UPPER BOUND AND QUADRATIC ERROR IN NESTED VIRTUAL SPACES

1. Definitions and result

Take a closed-shell Hartree–Fock determinant Φ₀ with real orbitals in a finite basis. H is the Hamiltonian, H₀ is the sum of the one-electron Fock operators, and H₀Φ₀ = E₀Φ₀. The gap g between the lowest virtual and the highest occupied orbital energy is taken to be positive. By Brillouin's theorem the first-order Møller–Plesset wavefunction lies in the space S₀ of double excitations. In an orthonormal basis Φ₁, Φ₂, … of S₀, of dimension N, define

  Aₚₛ = ⟨Φₚ|H₀ − E₀|Φₛ⟩,   vₚ = ⟨Φₚ|H|Φ₀⟩.

For determinants of canonical orbitals, A is diagonal with entries ε(a) + ε(b) − ε(i) − ε(j), where ε denotes orbital energies, i and j are occupied, and a and b are virtual. Localising the orbitals is an orthogonal change of basis in S₀. Hence A is symmetric and positive definite, with eigenvalues between 2g and a largest value Λ.

For a subspace S of S₀, the optimised amplitude vector t(S) lies in S. It and the second-order energy are defined by

  xᵀ[A t(S) + v] = 0 for every x in S,   E₂(S) = vᵀt(S).   (1)

The solution is unique because A restricted to S is positive definite. In the full space, (1) reads At₀ = −v.

We obtain subspaces by giving each pair ij of localised occupied orbitals its own virtual space, in three stages.

• S₁: Projected atomic orbitals (PAOs) are atomic orbitals with the occupied space projected out. Each occupied orbital has a domain of atoms, and the pair receives the span of the PAOs on both domains.

• S₂: The orbital-specific virtuals (OSVs) of i are selected eigenvectors of an amplitude matrix for the pair ii within the PAO space of i. The pair receives the span of the OSVs of i and j.

• S₃: Pair natural orbitals (PNOs) are selected eigenvectors of a pair density built within the pair's OSV space.

Each space is built inside the preceding one, so S₃ ⊂ S₂ ⊂ S₁ ⊂ S₀.

The first result concerns any subspace S. With the amplitude error δ = t(S) − t₀ and |δ⟩ = Σₚ δₚ|Φₚ⟩,

  E₂(S) − E₂(S₀) = δᵀAδ = ⟨δ|H₀ − E₀|δ⟩ ≥ 0.   (2)

The second concerns the chain. With tₖ = t(Sₖ) and the stage vectors uₖ = tₖ − tₖ₋₁,

  E₂(S₃) ≥ E₂(S₂) ≥ E₂(S₁) ≥ E₂(S₀),
  E₂(S₃) − E₂(S₀) = u₁ᵀAu₁ + u₂ᵀAu₂ + u₃ᵀAu₃.   (3)

2. First derivation: minimising the Hylleraas functional

Define the Hylleraas functional for any amplitude vector x:

  J(x) = xᵀAx + 2vᵀx.

Write t = t(S). Choosing x = t in (1) gives tᵀAt = −vᵀt, so J(t) = vᵀt = E₂(S). Any other vector in S is x = t + u with u in S. Since A is symmetric,

  J(t + u) = J(t) + 2uᵀ(At + v) + uᵀAu.

The middle term vanishes by (1), which leaves

  J(x) = E₂(S) + [x − t(S)]ᵀA[x − t(S)] for every x in S.   (4)

Thus t(S) minimises J on S.

Now let S′ be a subspace of S. The vector t(S′) lies in S and may be inserted in (4), and J(t(S′)) = E₂(S′). Therefore

  E₂(S′) − E₂(S) = [t(S′) − t(S)]ᵀA[t(S′) − t(S)] ≥ 0.   (5)

Taking S₀ as the larger space proves (2). Taking the neighbours Sₖ ⊂ Sₖ₋₁ gives E₂(Sₖ) − E₂(Sₖ₋₁) = uₖᵀAuₖ ≥ 0. These three inequalities order the energies. In their sum the intermediate energies cancel, which proves (3).

The total amplitude error is u₁ + u₂ + u₃, yet (3) has no cross terms. To see why, subtract (1) for Sₖ₋₁ from (1) for Sₖ. This gives xᵀAuₖ = 0 for every x in Sₖ. Each later stage vector uₘ, with m > k, lies in Sₖ, so uₘᵀAuₖ = 0: the stage vectors are orthogonal in the scalar product defined by A.

The minimum property also brackets the error. Let P be the orthogonal projector onto S, and let r = t₀ − Pt₀ be the discarded part of the full amplitudes. Then E₂(S) ≤ J(Pt₀), and (4) for the full space gives J(Pt₀) = E₂(S₀) + rᵀAr. Also |δ| ≥ |r|, because Pt₀ is the point of S nearest to t₀. With the eigenvalue limits of A,

  2g|r|² ≤ E₂(S) − E₂(S₀) ≤ Λ|r|².   (6)

3. Second derivation: triangular elimination

This route solves the linear equations (1) for all the spaces at once. Choose an orthonormal basis of S₃, extend it to S₂, then to S₁, then to S₀. Each space is now spanned by the first m basis vectors for some m. Write A[m] for the leading m × m block of A and v[m] for the first m entries of v. Equation (1) becomes A[m]t[m] = −v[m].

Split off the first row and column of A, with diagonal entry d, remaining column w and remaining block B. With semicolons separating block rows and I the unit matrix,

  [d, wᵀ; w, B] = [1, 0; w/d, I] [d, 0; 0, B − wwᵀ/d] [1, wᵀ/d; 0, I].

The pivot d is positive, being a diagonal entry of a positive definite matrix. The outer factors are invertible and are transposes of each other, so B − wwᵀ/d is again positive definite. Repeating the step on that block until none is left gives

  A = LDLᵀ,

where L is lower triangular with unit diagonal and D is diagonal with pivots dₚ > 0.

Because L is lower triangular, the leading blocks factorise in the same way: A[m] = L[m]D[m]L[m]ᵀ. Define y by Ly = v. Forward substitution finds the first m entries of y from the first m entries of v, so L[m]y[m] = v[m]. The same numbers dₚ and yₚ therefore serve every space in the chain.

Cancelling L[m] from the amplitude equation leaves D[m]L[m]ᵀt[m] = −y[m]. Pad t[m] with zeros to length N. Since Lᵀ is upper triangular, the entries of Lᵀt[m] beyond m vanish, and

  (Lᵀt[m])ₚ = −yₚ/dₚ for p ≤ m, and 0 for p > m.   (7)

The energy is vᵀt[m] = yᵀLᵀt[m], so

  E₂[m] = −Σ(p ≤ m) yₚ²/dₚ.   (8)

Each added basis vector lowers the energy or leaves it unchanged.

For m < n, put u = t[m] − t[n]. By (7), Lᵀu has the entries yₚ/dₚ for m < p ≤ n and zeros elsewhere. Hence

  uᵀAu = Σₚ dₚ(Lᵀu)ₚ² = Σ(m < p ≤ n) yₚ²/dₚ = E₂[m] − E₂[n],   (9)

where the last equality uses (8). Any single subspace can be placed first in the basis, so (9) with n = N proves (2). For the chain, the indices discarded at the PAO, OSV and PNO stages form three disjoint ranges. By (9), each range contributes its own non-negative uₖᵀAuₖ, and together they give the total error. This proves (3).

4. A model of H₂O with one-, two- and three-atom domains

Our model of the process gas H₂O correlates one doubly occupied O–H bond orbital i. All its parameters are assumed, so the results are the model's. Energies are in hartree.

Four orthonormal virtuals stand for the PAOs: 1 and 2 on O, 3 on the H of the bond, and 4 on the other H. The one-atom domain holds virtuals 1 and 2, the two-atom domain adds 3, and the three-atom domain is the full space.

The amplitudes form a 4 × 4 matrix T, whose entry (a, b) excites the α electron to a and the β electron to b. The vector v collects the exchange integrals K(a, b) = (ia|ib), in chemists' notation. A maps T to FT + TF − 2ε(i)T, where F is the virtual Fock matrix. We assume ε(i) = −0.7 and symmetric matrices with

  F₁₁ = 1.0, F₂₂ = 1.4, F₃₃ = F₄₄ = 0.6, F₁₂ = 0,
  F₁₃ = F₁₄ = 0.2, F₂₃ = −F₂₄ = 0.1, F₃₄ = 0.1;

  K₁₁ = 0.10, K₂₂ = 0.08, K₃₃ = 0.09, K₄₄ = 0.02,
  K₁₂ = 0.02, K₁₃ = 0.03, K₁₄ = 0.01, K₂₃ = 0.02, K₂₄ = 0, K₃₄ = 0.01.

As OSVs we keep the two eigenvectors of the two-atom T whose eigenvalues are largest in magnitude. As the single PNO we keep the leading eigenvector of the pair density, proportional to T², of the OSV solution. Solving (1) afresh in each space gives:

  Space              Virtuals   E₂          Rise       uₖᵀAuₖ
  Full, three atoms  4          -0.008270
  PAO, two atoms     3          -0.008091   0.000179   0.000179
  OSV                2          -0.006960   0.001131   0.001131
  PNO                1          -0.005240   0.001720   0.001720

Each rise from the row above equals its quadratic form. The stages add to 0.003030, and δᵀAδ computed directly from t₃ − t₀ is 0.003030.

The three PAO domains form a chain of their own. The one-atom domain gives E₂ = -0.004676. Its error of 0.003594 is the sum of 0.000179 for removing the other H and 0.003415 for then removing the H of the bond.

For the two-atom domain, |r|² = 6.44 × 10⁻⁵. With 2g = 2.36 and Λ = 4.24, (6) places the error between 0.000152 and 0.000273, which enclose the value in the table.

The plot compares the error of the two-atom domain with the two limits in (6) as the exchange integral K₄₄ on the discarded H is varied about its assumed value of 0.02, with all other parameters fixed. Since A does not change, 2g and Λ stay the same, while δ and r are linear in K₄₄, so all three curves are parabolas. The error stays between the limits throughout and lies nearer the lower one.

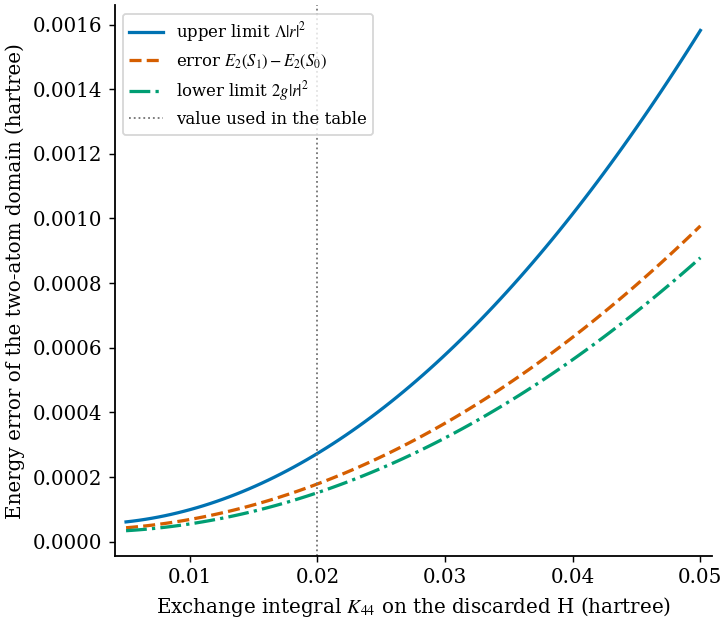

5. What each route assumes

The first route uses the symmetry of A to expand J, and positive definiteness to make the stationary point a minimum. It needs no ordered basis, and it covers amplitudes that do not solve (1): by (4), J(x) lies above or at E₂(S₀) for every x, with a quadratic error. The linear expression vᵀx lacks this property. For x = (1 + η)t₀ it gives (1 + η)E₂(S₀), which falls below the negative full energy when η > 0, whereas J(x) = (1 − η²)E₂(S₀).

The second route uses a finite basis ordered along the chain, and the symmetry of A to make the upper factor the transpose of L. It needs no functional and treats solutions of (1). Equalities (8) and (9) require non-zero pivots; the inequalities follow when the pivots of the discarded indices are positive.

Both routes concern the total energy, require the same A and v at every stage, and require nesting for the stage formula. An assumed example with two coupled pairs, one amplitude each, shows that each condition matters. In arbitrary energy units take A = [1, 1/2; 1/2, 1] and v = (1, 1). Then t₀ = (−2/3, −2/3), each pair energy vₚtₚ is −2/3, and the total is −4/3.

• Total energy: Discarding the second amplitude gives t = (−1, 0) and a total of −1. The error is δᵀAδ = 1/3, as (2) requires, although the first pair's energy has fallen from −2/3 to −1.

• Same operator: Dropping the coupling from A gives an energy of −2, below the full value of −4/3.

• Nesting: Keeping the first amplitude alone or the second alone gives the same energy, −1. The two solutions differ by (−1, 1), whose quadratic form is 1, so (5) does not extend to spaces of which neither contains the other.